# Separating interface charge from bulk insulator charge by a thickness series

Flat-band voltages read on films of different thickness contain two charges with different signatures. Uniform bulk charge in the insulator gives a term quadratic in the thickness, and sheet charge at the semiconductor gives a linear one. The separation depends on the point from which the charge moment is measured. Measuring it from the semiconductor interface instead of the gate leaves the quadratic term intact and deletes the linear one.

## Model and readings

The system is a model of SiO$_2$ deposited by plasma-enhanced chemical vapour deposition on n-type GaN. The film has an assumed relative permittivity of 3.9, and $\varepsilon$ denotes its absolute permittivity.

The conventions are:

- The coordinate $x$ runs from the gate at $x=0$ to the GaN interface at $x=t$.
- The field $E$ is positive when it points from the gate towards the GaN.
- The gate voltage is measured relative to the neutral GaN bulk.
- $\rho$ is the uniform charge density in the insulator.
- $\sigma$ is the net sheet charge at the GaN interface at flat band. It includes fixed charge, trapped charge and the bound charge of the GaN polarisation.
- Flat band means $E=0$ throughout the GaN.
- $V_0$ is the flat-band voltage without $\rho$ and $\sigma$, set by the work-function difference between gate and GaN.
- $q$ is the elementary charge, taken positive.

The quantities $\varepsilon$, $\rho$, $\sigma$ and $V_0$ are taken to be the same for all films. The following made-up readings each have an error of at most 5 mV.

| Film | Thickness $t$ (nm) | Flat-band voltage $V$ (V) |
|---|---|---|
| 1 | 20 | −0.337 |
| 2 | 40 | −0.983 |
| 3 | 60 | −1.449 |
| 4 | 80 | −1.729 |
| 5 | 100 | −1.818 |

## Wrong attempt: the moment taken from the GaN

**This attempt is wrong, and so is its result.**

The gate voltage at flat band has to cancel the effect of the insulator charge on the GaN. The attempt therefore gives each slice of charge a lever arm equal to its distance from the GaN, $t-x$:

$$
V_{\mathrm{FB}} = V_0-\frac{1}{\varepsilon}\left[\int_0^t (t-x)\,\rho\,dx+(t-t)\,\sigma\right]
= V_0-\frac{\rho t^2}{2\varepsilon}\qquad\text{(wrong)}
$$

The sheet charge sits at $x=t$, has no lever arm and drops out. The flat-band voltage then becomes a straight line in $t^2$, and any two films $i$ and $j$ yield the bulk density:

$$
\rho_{\mathrm w}=-\frac{2\varepsilon\,(V_j-V_i)}{t_j^2-t_i^2}\qquad\text{(wrong)}
$$

Films 1 and 5 give $\rho_{\mathrm w}/q$ = 6.65 × 10¹⁶ cm$^{-3}$ and an intercept $V_0$ of −0.275 V. The attempt concludes that the insulator holds positive bulk charge and that the series carries no information about the interface.

## The symptom

A uniform density is a single number, so each pair of films has to return the same value within the reading error. Neighbouring pairs give the following values.

| Pair | $\rho_{\mathrm w}/q$ (cm$^{-3}$) |
|---|---|
| 1 and 2 | 2.32 × 10¹⁷ |
| 2 and 3 | 1.00 × 10¹⁷ |
| 3 and 4 | 4.31 × 10¹⁶ |
| 4 and 5 | 1.07 × 10¹⁶ |

The reading error cannot explain this drift. If each voltage is off by at most $\delta$, the difference $V_j-V_i$ is off by at most $2\delta$, and a pair estimate by at most $4\varepsilon\delta/(t_j^2-t_i^2)$. Among the neighbouring pairs this bound is largest for films 1 and 2, where it amounts to 3.59 × 10¹⁵ cm$^{-3}$. The first and last entries differ by more than twice that bound.

Film 3 shows the same contradiction as a voltage. The straight line in $t^2$ through films 1 and 5 predicts −0.831 V at 60 nm, whereas the reading is −1.449 V.

## The faulty line

The fault is the factor $(t-x)$ in the first line of the attempt. At flat band no field enters the GaN. The field of an insulator charge therefore ends on the gate and occupies the stretch between the gate and that charge. This stretch has length $x$, so the lever arm is the distance from the gate.

For uniform bulk charge the two choices agree:

$$
\int_0^t x\,dx=\int_0^t(t-x)\,dx=\frac{t^2}{2}
$$

A test of the formula with uniform bulk charge alone therefore cannot reveal the slip. For sheet charge at the GaN the correct arm is $t$, while the attempt uses zero.

## The mended derivation

Gauss's law at the interface, with zero field on the GaN side, reads $0-\varepsilon E(t^-)=\sigma$. Hence

$$
E(t^-)=-\frac{\sigma}{\varepsilon}.
$$

Inside the insulator $dE/dx=\rho/\varepsilon$. Integration back from the interface gives

$$
E(x)=-\frac{\sigma+\rho\,(t-x)}{\varepsilon}.
$$

The factor $t-x$ appears here legitimately: it measures how much bulk charge lies between $x$ and the GaN. It belongs to the field, and one more integration is needed to reach the voltage. The potential of the gate side relative to the GaN side is $\int_0^t E\,dx$, so that

$$
V_{\mathrm{FB}}=V_0-\frac{\sigma t}{\varepsilon}-\frac{\rho t^2}{2\varepsilon}.
$$

For a density that varies with depth, the same two integrations give

$$
\int_0^t\!\left[\int_x^t\rho(x')\,dx'\right]dx=\int_0^t x'\rho(x')\,dx',
$$

because a slice at $x'$ is counted for each $x$ between 0 and $x'$. This confirms the lever arm measured from the gate.

The two charges now follow from the derivatives with respect to thickness:

$$
\frac{d^2V_{\mathrm{FB}}}{dt^2}=-\frac{\rho}{\varepsilon},\qquad
\left.\frac{dV_{\mathrm{FB}}}{dt}\right|_{t\to0}=-\frac{\sigma}{\varepsilon}.
$$

The curvature gives the bulk density, and the slope extrapolated to zero thickness gives the sheet charge.

## Charges from the readings

The slope of the chord between two films equals the slope of the parabola at their mean thickness:

$$
S_{ij}=\frac{V_j-V_i}{t_j-t_i}=-\frac{1}{\varepsilon}\left[\sigma+\rho\,\frac{t_i+t_j}{2}\right].
$$

Two chords therefore suffice. Films 1, 3 and 5 give

$$
\rho=-\frac{2\varepsilon\,(S_{35}-S_{13})}{t_5-t_1},\qquad
\sigma=-\varepsilon S_{13}-\rho\,\frac{t_1+t_3}{2}.
$$

1. The chord slopes are $S_{13}$ = −27.8 mV/nm and $S_{35}$ = −9.22 mV/nm.
2. The bulk density is $\rho/q$ = −1.00 × 10¹⁷ cm$^{-3}$.
3. The sheet charge is $\sigma/q$ = 1.00 × 10¹² cm$^{-2}$.
4. Film 1 then fixes the intercept, $V_0=V_1+\sigma t_1/\varepsilon+\rho t_1^2/(2\varepsilon)$ = 0.498 V.

Films 2 and 4 were not used and serve as a test. The parabola predicts -0.986 V and -1.726 V for them. Both values lie within 5 mV of the readings.

The reading error also sets bounds on the two charges. The three films are equally spaced by $H=t_3-t_1=t_5-t_3$, and in this series $(t_1+t_3)/2$ also equals $H$. The formulas then reduce to

$$
\rho=-\frac{\varepsilon\,(V_1-2V_3+V_5)}{H^2},\qquad
\sigma=\frac{\varepsilon\,(2V_1-3V_3+V_5)}{H}.
$$

Adding the magnitudes of the coefficients gives largest errors of $4\varepsilon\delta/H^2$ and $6\varepsilon\delta/H$. In number densities these are 2.7 × 10¹⁵ cm$^{-3}$ for the bulk and 1.6 × 10¹⁰ cm$^{-2}$ for the interface. They cover voltage errors at the stated thicknesses and permittivity.

## Size of the error

Inserting the correct flat-band voltage into the wrong pair formula gives

$$
\rho_{\mathrm w}-\rho=\frac{2\sigma}{t_i+t_j}.
$$

The slip thus spreads the sheet charge over the mean thickness of the two films and books it as bulk charge. The excess falls as the pair becomes thicker, which is the drift seen in the table of pairs.

| Quantity | Wrong attempt | Mended result |
|---|---|---|
| $\rho/q$ (cm$^{-3}$), films 1 and 5 in the attempt | 6.65 × 10¹⁶ | −1.00 × 10¹⁷ |
| $\sigma/q$ (cm$^{-2}$) | not determined | 1.00 × 10¹² |
| $V_0$ (V) | −0.275 | 0.498 |

The error in the bulk density is 1.67 × 10¹⁷ cm$^{-3}$. It exceeds the magnitude of the density itself and reverses its sign: the model film holds negative bulk charge, and the attempt reports positive charge.

The wrong straight line through films 1 and 5 departs from the correct parabola by

$$
\Delta V(t)=\frac{\sigma}{\varepsilon}\,\frac{(t-t_1)(t_5-t)}{t_1+t_5}.
$$

At 60 nm this is 0.618 V. At $t=0$ it is −0.773 V, an error that would be mistaken for a change in the work-function difference.

The plot below shows the five readings against thickness, with the mended parabola and the wrong attempt's line in $t^2$, each drawn with its own fixed charges and intercept from the tables above and a relative permittivity of 3.9. The two curves meet at films 1 and 5, but only the parabola also follows the three films between them. Towards $t=0$ the wrong curve levels off, while the parabola keeps rising to its higher intercept.

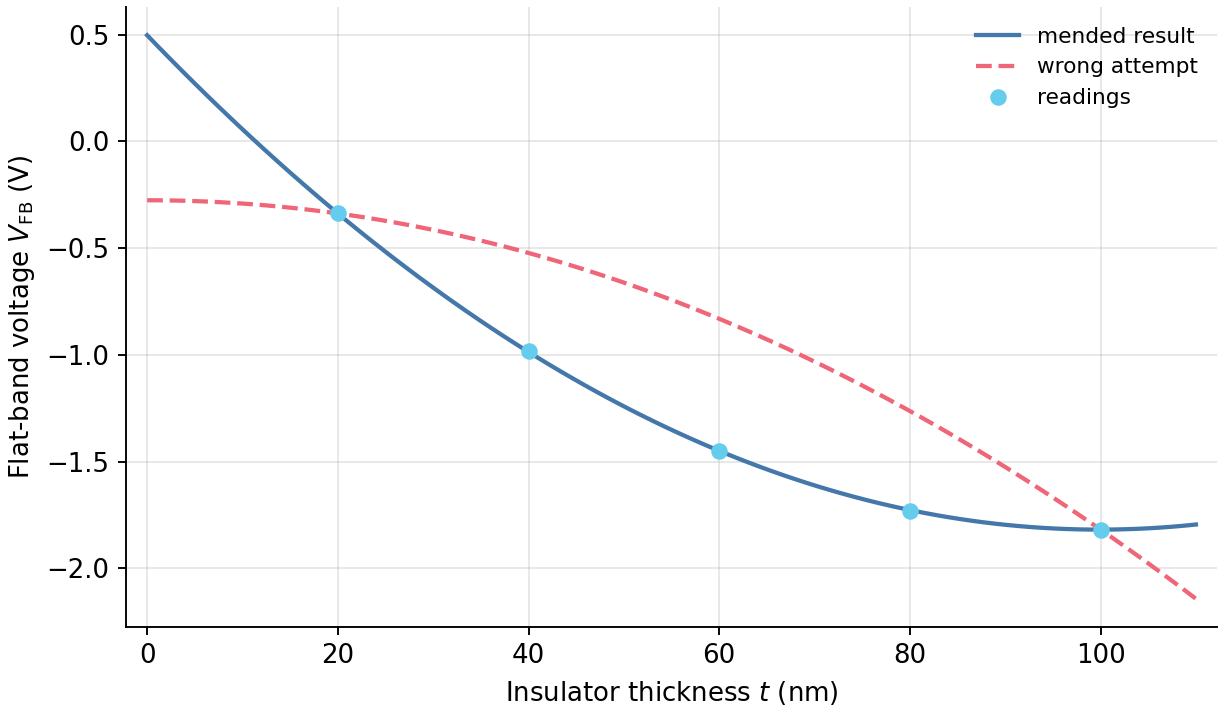

## A threshold reference instead of flat band

The same series can be read at a fixed depletion of the GaN. Let the surface potential relative to the bulk be $\psi_s$, and let the GaN carry a depletion charge $Q_s$ per area. Both are the same for all films. Gauss's law now gives $-\varepsilon E(t^-)=\sigma+Q_s$, and the gate voltage becomes

$$
V_G=V_0+\psi_s-\frac{(\sigma+Q_s)\,t}{\varepsilon}-\frac{\rho t^2}{2\varepsilon}.
$$

The curvature still gives $\rho$, but the slope at $t\to0$ gives $\sigma+Q_s$. A threshold voltage defined by fixed $\psi_s$ and $Q_s$ follows this formula, with $\sigma$ taken at that surface potential.

As an example, take uniform, fully ionised donors of density $N$ = 1.0 × 10¹⁷ cm$^{-3}$ and $\psi_s$ = −1 V. The GaN is depleted of electrons down to a sharp edge, and its $c$ axis is normal to the interface. Its static relative permittivity along $c$ is 10.4 at 300 K (compiled value, Ioffe Institute), which gives the absolute permittivity $\varepsilon_s$. Poisson's equation then yields

$$
Q_s=\sqrt{2q\varepsilon_sN|\psi_s|},
$$

or $Q_s/q$ = 1.07 × 10¹² cm$^{-2}$. If $\sigma$ keeps its flat-band value, the extrapolated slope corresponds to 2.07 × 10¹² cm$^{-2}$. Subtracting $Q_s/q$ recovers the interface charge.